An alumina scale growing on an alloy needs ions and electrons to cross it together. With no external circuit, their currents must cancel, so each black dot, where an ion line meets the dashed electron line, marks a state in which the scale can grow. The model assumes an intact scale with uniform conductivities and chosen, not measured, growth constants. Blocking stops the aluminium ions and leaves the oxygen path unchanged. The height of a dot is thickness $X$ times growth rate, so two heights compare growth rates at equal thickness.

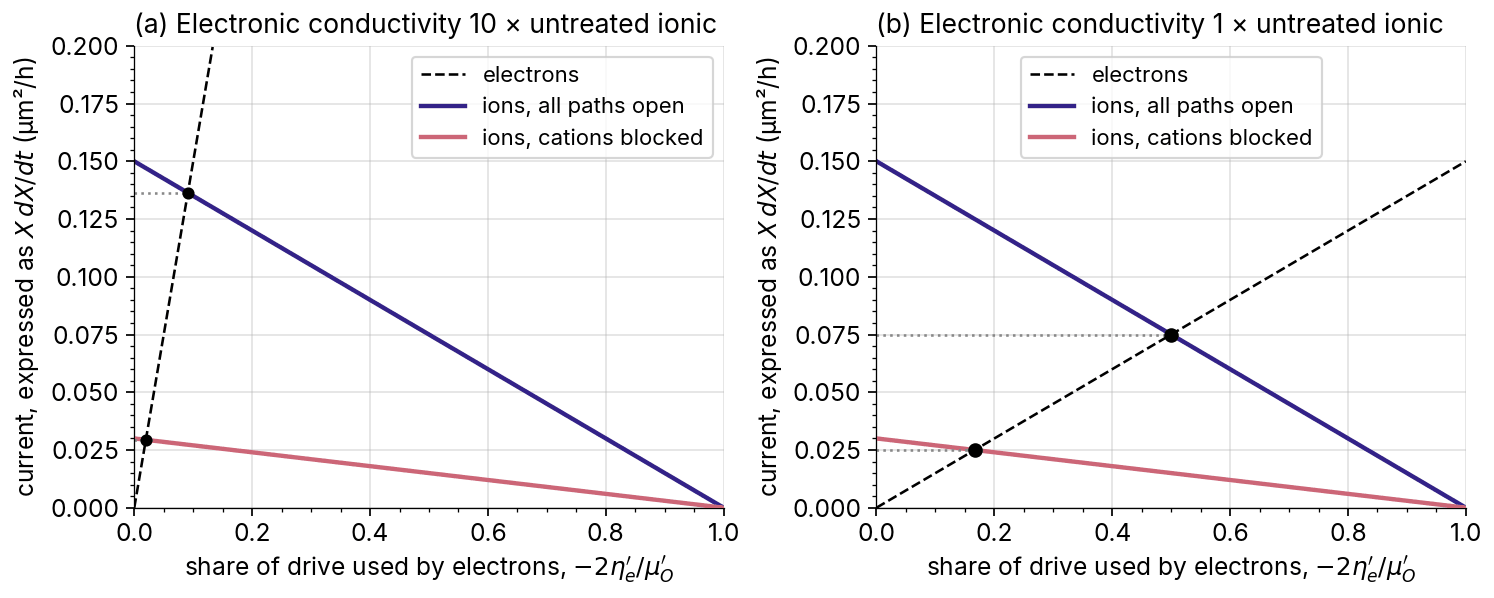

Read by eye, to about 0.01 in share and 0.002 µm²/h in height:

| Panel | Cation paths | Share used by electrons | Height of dot (µm²/h) |
|---|---|---:|---:|
| a | open | 0.09 | 0.136 |
| a | blocked | 0.02 | 0.029 |
| b | open | 0.50 | 0.075 |
| b | blocked | 0.17 | 0.025 |

The third column holds the surprise: blocking the cations leaves more of the drive for oxygen. In panel b, the ions' part rises from $1-0.50=0.50$ to $1-0.17=0.83$. Oxygen, its conductivity untouched, should therefore carry about $0.83/0.50\approx1.7$ times as much current as before.

Its current before blocking has no dot of its own, but you can find it. The salmon line is what oxygen alone carries at any given share. In panel b, go straight down from the upper dot to that line and read the height. The lower dot's height divided by your reading should give the same 1.7.

This extra oxygen is why blocking slows growth only threefold in panel b, although it removes four fifths of the ionic conductivity. In panel a the electrons used little of the drive to begin with. Repeat the vertical step there and oxygen gains only about 8%, so the slowdown stays close to fivefold.